# Capture-time statistics through a hidden intermediate defect state

A single oxide defect that captures a hole in one elementary step has exponentially distributed capture times, with a squared coefficient of variation equal to 1. If capture passes through an intermediate state that leaves no mark on the drain current, the distribution changes shape. The derivation below gives its mean, its variance and its full form, and determines what these reveal about the hidden rates.

## Model and premises

The defect has three states: the initial state 1, the intermediate state M and the captured state 2. The transitions that matter until capture are

$$
1 \xrightarrow{\;a\;} M,\qquad M \xrightarrow{\;b\;} 1,\qquad M \xrightarrow{\;c\;} 2 .
$$

The premises are:

1. Gate bias and temperature are constant, so $a$, $b$ and $c$ are constant, with $a>0$, $c>0$ and $b\ge 0$.
2. The process is Markovian: the next transition depends on the present state alone.
3. States 1 and M are both neutral, state 2 is positively charged, and the drain current responds to the defect's charge alone. The current therefore has the same value in 1 and in M.
4. The clock starts at $t=0$ with the defect in state 1. The capture time $\tau$ is the time of first arrival in state 2.

For a hydrogen-related defect in SiO2, the model assigns the first step to a change into an intermediate neutral configuration. The step with rate $c$ is a structural relaxation, and the hole capture that follows it is taken as instantaneous. By premise 3, the current steps when the defect arrives in 2.

Two combinations of the rates will recur:

$$
S=a+b+c,\qquad P=ac .
$$

## The capture-time distribution in Laplace space

Let $p_1(t)$ and $p_M(t)$ be the probabilities that the defect is in 1 or M and has not yet reached 2. Balancing gains and losses gives

$$
\dot p_1=-a\,p_1+b\,p_M,\qquad
\dot p_M=a\,p_1-(b+c)\,p_M,
$$

with $p_1(0)=1$ and $p_M(0)=0$. State 2 is entered from M alone, so the probability density of the capture time is

$$
f(t)=c\,p_M(t).
$$

Define the Laplace transform by $\hat g(s)=\int_0^\infty e^{-st}g(t)\,dt$. The transform of $\dot g$ is $s\hat g-g(0)$, and the two equations become

$$
(s+a)\hat p_1=1+b\,\hat p_M,\qquad
(s+b+c)\hat p_M=a\,\hat p_1 .
$$

The second equation gives $\hat p_1=(s+b+c)\hat p_M/a$. Inserting this in the first and multiplying by $a$ yields

$$
\left[(s+a)(s+b+c)-ab\right]\hat p_M=a .
$$

The bracket expands to $s^2+(a+b+c)s+ac$, because the two terms $ab$ cancel. Hence

$$
\hat f(s)=c\,\hat p_M(s)=\frac{P}{s^2+Ss+P}.
$$

At $s=0$ this equals 1. The density is therefore normalised, and capture happens eventually with probability 1.

## Mean and variance

Since $\hat f(s)=\langle e^{-s\tau}\rangle$, the logarithm $K(s)=\ln\hat f(s)$ generates the cumulants:

$$
\langle\tau\rangle=-K'(0),\qquad \operatorname{Var}\tau=K''(0).
$$

The denominator of $\hat f$ equals $P>0$ at $s=0$, so these derivatives exist. With $K(s)=\ln P-\ln(s^2+Ss+P)$,

$$
K'(s)=-\frac{2s+S}{s^2+Ss+P},\qquad
K''(s)=-\frac{2}{s^2+Ss+P}+\frac{(2s+S)^2}{(s^2+Ss+P)^2}.
$$

Setting $s=0$ gives the mean first-passage time

$$
\boxed{\langle\tau\rangle=\frac{S}{P}=\frac{a+b+c}{ac}}
$$

and the variance

$$
\operatorname{Var}\tau=\frac{S^2}{P^2}-\frac{2}{P}=\frac{S^2-2P}{P^2}.
$$

Dividing the variance by the squared mean gives the squared coefficient of variation:

$$
\boxed{\mathrm{CV}^2=\frac{\operatorname{Var}\tau}{\langle\tau\rangle^2}
=1-\frac{2ac}{(a+b+c)^2}}
$$

### Check of the mean by counting visits

From M, the defect goes to 2 with probability $c/(b+c)$ and otherwise returns to 1. The number of visits to M is geometrically distributed with mean $(b+c)/c$. Each visit is preceded by a stay in 1 of mean length $1/a$, and the visit itself has mean length $1/(b+c)$. In a Markov process with constant rates, the length of a stay is independent of the exit taken, so the mean number and the mean lengths can be multiplied:

$$
\langle\tau\rangle=\frac{b+c}{c}\left(\frac1a+\frac1{b+c}\right)
=\frac{b+c}{ac}+\frac1c=\frac{a+b+c}{ac}.
$$

The first term of the sum is the mean total time in state 1. The second, $1/c$, is the mean total time in M.

## Bounds on the coefficient of variation

Because $a$ and $c$ are positive, $2ac/S^2>0$ and therefore $\mathrm{CV}^2<1$. For the lower bound, expand

$$
S^2-4P=(a+b+c)^2-4ac=(a-c)^2+b^2+2b(a+c)\ge 0 .
$$

This gives $2P/S^2\le 1/2$, and so

$$
\boxed{\tfrac12\le \mathrm{CV}^2<1}
$$

Equality at $1/2$ requires every term of the expansion to vanish, which means $b=0$ and $a=c$. For $b>0$ the lower bound is strict. The upper bound is approached when $b\to\infty$ at fixed $a$ and $c$, or when one forward rate tends to zero with the other rates fixed. A value close to 1 is therefore compatible with a hidden state.

The ratio $c/a$ is varied in the plot of $\mathrm{CV}^2$, with $b/a$ held fixed at 0, 1 and 4 for the three curves. Only the curve without return from M touches the lower bound, at $c=a$. Faster return lifts the whole curve towards the one-step value, which all three also approach when $c/a$ becomes very small or very large.

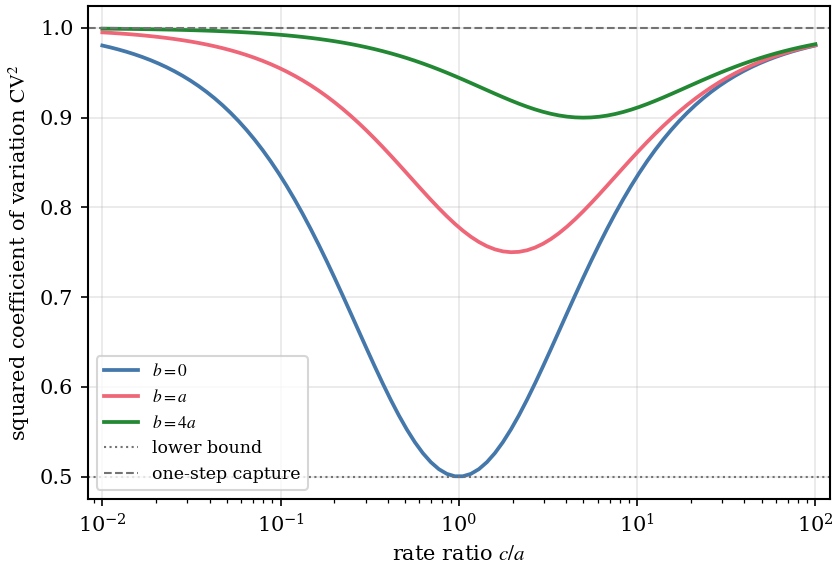

## The full distribution

The inequality $S^2\ge4P$ also makes the following two rates real:

$$
\lambda_\pm=\frac{S\pm\sqrt{S^2-4P}}{2},\qquad
\lambda_++\lambda_-=S,\qquad \lambda_+\lambda_-=P .
$$

Both are positive, since their sum and product are positive. The transform factorises:

$$
\hat f(s)=\frac{\lambda_+}{s+\lambda_+}\cdot\frac{\lambda_-}{s+\lambda_-}.
$$

A product of transforms belongs to a sum of independent times. The capture time is thus distributed like the sum of two independent exponential times with rates $\lambda_+$ and $\lambda_-$, even when the defect returns from M to 1 many times.

For $\lambda_+\ne\lambda_-$, partial fractions give

$$
f(t)=\frac{P}{\lambda_+-\lambda_-}\left(e^{-\lambda_-t}-e^{-\lambda_+t}\right).
$$

Integrating from 0 to $t$ gives the probability of capture by time $t$:

$$
F(t)=1-\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}.
$$

Expanding at short times, with $f(0)=0$ and $f'(0)=P$, gives

$$
F(t)=\frac{ac}{2}\,t^2+O(t^3).
$$

A one-step process with the same mean has $F_{\rm exp}(t)=1-e^{-t/\langle\tau\rangle}$, which starts linearly as $t/\langle\tau\rangle$. The hidden state therefore produces a deficit of captures at sufficiently short times.

## Which step limits the rate?

A step can be called rate-limiting if a small relative change of its rate changes the mean capture time most. From $\ln\langle\tau\rangle=\ln S-\ln a-\ln c$,

$$
\frac{\partial\ln\langle\tau\rangle}{\partial\ln a}=-\frac{b+c}{S},\qquad
\frac{\partial\ln\langle\tau\rangle}{\partial\ln b}=\frac{b}{S},\qquad
\frac{\partial\ln\langle\tau\rangle}{\partial\ln c}=-\frac{a+b}{S}.
$$

The third has the largest magnitude exactly when $a>c$. In this sense, the structural relaxation is rate-limiting if it is slower than the first forward step.

## What capture times can and cannot identify

The transform $\hat f$ contains the three rates through $S$ and $P$ alone. Capture times measured under one condition can therefore determine two combinations, which follow from the mean and $\mathrm{CV}^2$. Since $1-\mathrm{CV}^2=2P/S^2$ and $\langle\tau\rangle=S/P$,

$$
S=\frac{2}{\langle\tau\rangle(1-\mathrm{CV}^2)},\qquad
P=\frac{2}{\langle\tau\rangle^2(1-\mathrm{CV}^2)} .
$$

For given $S$ and $P$, a trial value of $c$ fixes the other two rates:

$$
a=\frac Pc,\qquad b=S-c-\frac Pc .
$$

The condition $b\ge0$ is equivalent to $c^2-Sc+P\le0$, hence to

$$
\lambda_-\le c\le\lambda_+ .
$$

Every $c$ in this interval produces the same capture-time distribution. Exchanging $a$ and $c$ also leaves it unchanged, so the distribution cannot tell which forward step is slower. If independent knowledge says that the relaxation is rate-limiting, then $c<a=P/c$, and the interval shrinks to

$$
\lambda_-\le c<\sqrt P .
$$

## Why the starting state matters

Suppose that emission returns the defect from 2 to M instead of to 1. By premise 3, the current then changes on arrival in M, and the next capture clock starts there. This replaces premise 4.

A capture that starts in 1 consists of an exponential stay in 1 with rate $a$, followed by an independent first passage from M. Therefore $\hat f(s)=\frac{a}{s+a}\hat f_M(s)$, or

$$
\hat f_M(s)=\frac{c(s+a)}{s^2+Ss+P}.
$$

The mean and variance of the initial stay are $1/a$ and $1/a^2$. Subtracting them from the earlier results gives

$$
\langle\tau_M\rangle=\frac{S}{ac}-\frac1a=\frac{a+b}{ac},\qquad
\operatorname{Var}\tau_M=\frac{S^2-2ac-c^2}{(ac)^2}.
$$

With $S^2=(a+b)^2+2c(a+b)+c^2$, the numerator becomes $(a+b)^2+2bc$. Thus

$$
\mathrm{CV}_M^2=1+\frac{2bc}{(a+b)^2}.
$$

For $b>0$ this exceeds 1. The same hidden state narrows the relative spread when the clock starts in 1 and widens it when the clock starts in M. The bounds $1/2\le\mathrm{CV}^2<1$ therefore belong to premise 4.

## Numerical illustration: a relaxation-limited defect in SiO2

Consider a model hydrogen-related hole trap in the SiO2 gate oxide of a small p-channel transistor. At fixed bias and temperature, its assumed rates are $a=$ 40 s⁻¹, $b=$ 20 s⁻¹ and $c=$ 10 s⁻¹. Since $c<a$, the structural relaxation is rate-limiting in the sense defined above. All results below belong to this model.

The sum of the rates is $S=$ 70 s⁻¹ and the product is $P=$ 400 s⁻². The formulas give:

| Quantity | Value |
|---|---:|
| Mean capture time from 1, $S/P$ | 175 ms |
| Standard deviation, $\sqrt{S^2-2P}/P$ | 160 ms |
| $\mathrm{CV}^2$ for a start in 1 | 0.837 |
| Mean number of visits to M, $(b+c)/c$ | 3 |
| Mean total time in state 1, $(b+c)/(ac)$ | 75 ms |
| Mean total time in M, $1/c$ | 100 ms |
| Slow rate $\lambda_-$ | 6.28 s⁻¹ |
| Fast rate $\lambda_+$ | 63.7 s⁻¹ |

The short-time deficit can be evaluated at $t=$ 10 ms. The probability of capture by then is 0.0160 for the model with the hidden state and 0.0555 for a one-step process with the same mean.

Now suppose that the mean and $\mathrm{CV}^2$ are known but the individual rates are not. The two moments return the values of $S$ and $P$ above. They restrict the relaxation rate to the interval from 6.28 to 63.7 s⁻¹. The added knowledge that relaxation is rate-limiting lowers the upper end to $\sqrt P=$ 20 s⁻¹.

If emission instead returned this defect to M, the mean capture time would be 150 ms and the squared coefficient of variation would be 1.11. With unchanged rates, the starting state alone moves $\mathrm{CV}^2$ from below 1 to above 1.